# Single-domain and vortex states of a thin soft disc

**Model.** A disc of radius $R$ and thickness $t\ll R$ has exchange stiffness $A$, magnetisation $M_s$ and no crystalline anisotropy. The magnetisation does not vary across the thickness. We compare a uniform in-plane state with a centred vortex of core profile $m_z=e^{-r^2/2r_c^2}$, $r_c\ll R$.

**1. Dimensional analysis.** With $l^2=A/(\frac12\mu_0M_s^2)$, energies in units of $\mu_0M_s^2l^3$ depend on $R/l$ and $T=t/l$ alone. The boundary is therefore a curve $R/l=F(T)$.

**2. Uniform state.** The edge charge $M_s\cos\varphi$ gives, with $a=t/R$ and $s=2\sin(\psi/2)$,

$$E_u=\frac{\mu_0M_s^2Rt^2}{4}\,G,\qquad G=\frac1{a^2}\int_0^{2\pi}\!\cos\psi\left[a\,\operatorname{arsinh}\frac as-\sqrt{s^2+a^2}+s\right]d\psi .$$

Split at $a\ll\delta\ll1$ from each end. The near parts give $\ln(2\delta/a)+\frac32$ and the rest gives $\ln(4/\delta)-2$, so $G\to\ln(8R/t)-\frac12$.

**3. Vortex.** Exchange gives $2\pi At[\ln(R/r_c)+c_0]$, where $c_0=\pi^2/12+\gamma/2$ and $\gamma$ is Euler's constant. The core's face charges add $\pi\mu_0M_s^2r_c^3\int_0^\infty e^{-q^2}(1-e^{-qy})\,dq$, with $y=t/r_c$. Hence

$$E_v=\pi\mu_0M_s^2l^2t\left[\ln\frac R{r_c}+c\right],\quad c=c_0+\frac{\sqrt\pi}{2}\frac{T^2}{y^3}W,\quad W=1-e^{y^2/4}\operatorname{erfc}\frac y2 .$$

Minimising over $r_c$ requires $\sqrt\pi\,T^2(W-\frac13yW')=\frac23y^3$.

**4. Boundary.** Setting $E_u=E_v$:

$$\boxed{Rt\left[\ln\frac{8R}t-\frac12\right]=4\pi l^2\left[\ln\frac R{r_c}+c\right]}$$

**5. Core regimes.** Write $C=c-\ln(r_c/l)$.

| Regime | leading $r_c/l$ | $C-c_0$ with leading correction |
|---|---|---|
| $T\ll1$ | $1$ | $\frac12-\sqrt\pi\,T/8$ |
| $T\gg1$ | $x_\infty=[T/(\frac32\sqrt\pi)]^{1/3}$ | $\frac13-\ln x_\infty-x_\infty^4/T^2$ |

The leading radii cross at $T=3\sqrt\pi/2$. The second row applies to discs that still have $R\gg t$.

**6. Boundary regimes.** For $T\to0$, put $Rt=Pl^2$ and $\Lambda=\ln(1/T)$. The boundary becomes $P(2\Lambda+\ln8P-\frac12)=4\pi(\Lambda+\ln P+C)$, so

$$\frac{Rt}{l^2}=2\pi+\frac{\pi}{\Lambda}\left[\ln\frac\pi4+2c_0+\frac32\right]+O(\Lambda^{-2}).$$

The logarithms cancel at leading order, and $R\propto l^2/t$.

For growing $T$, the boxed equation returns $R=t$ at $T=$ 4.61, which contradicts $t\ll R$.

At fixed $t$ and large $R$,

$$\frac{E_u}{E_v}\simeq\frac{Rt}{4\pi l^2}\left[1+\frac{\ln(8r_c/t)-\frac12-c}{\ln(R/r_c)}\right],$$

so the vortex has the lower energy. Below the boundary radius, within $R\gg t,r_c$, the uniform state has the lower energy.

**7. Numbers.** Take a model soft disc with $t=$ 8 nm, assumed $M_s=$ 1.7 × 10⁶ A/m and assumed $A=$ 2 × 10⁻¹¹ J/m.

- $l=$ 3.32 nm and $T=$ 2.41. This lies below the core crossover at 2.66, but $T>1$ makes $\Lambda$ negative, so the expansion in $1/\Lambda$ does not apply.
- The core equation gives $r_c=$ 4.12 nm and $c=$ 1.51.
- The boxed equation gives the critical radius **$R=$ 21.3 nm**, or $Rt/l^2=$ 15.5.
- Here $t/R=$ 0.376. The full integral $G$ is 1.006 times its thin-disc form, which measures the error of that step in $E_u$.

For this model, discs wider than the critical radius favour the vortex.

The disc radius $R$ at which the two states have equal energy is plotted against the thickness $t$, with $M_s=$ 1.7 × 10⁶ A/m and $A=$ 2 × 10⁻¹¹ J/m held fixed; the vortex is favoured above this boundary and the uniform state below it, where $R\gg t,r_c$ holds. The critical radius falls as the disc thickens and meets the line $R=t$ at $t=$ 15.3 nm. The thin-disc condition $t\ll R$ is therefore best satisfied at the left of the plot and is lost towards the crossing.

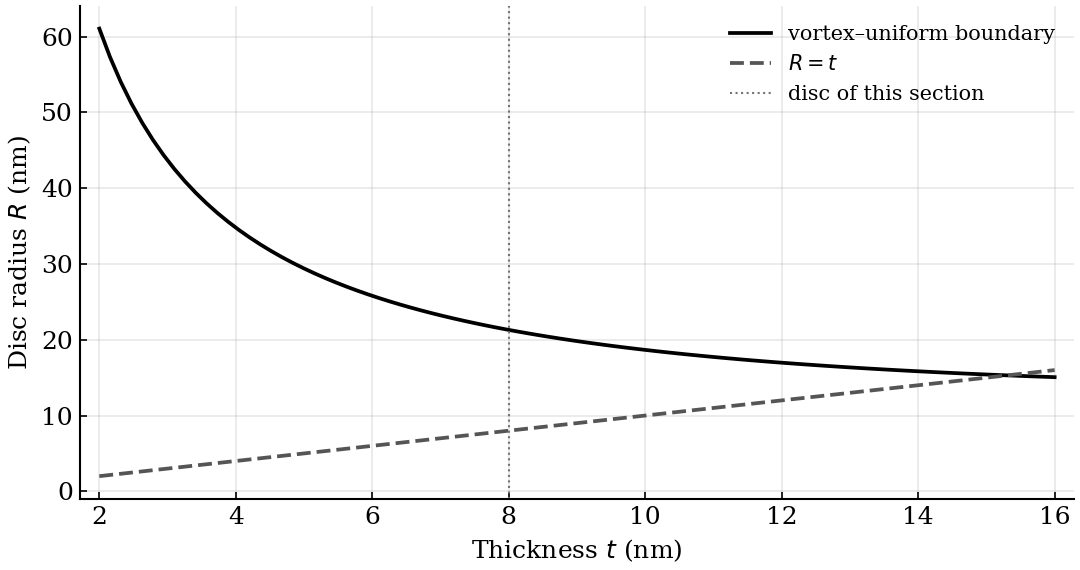

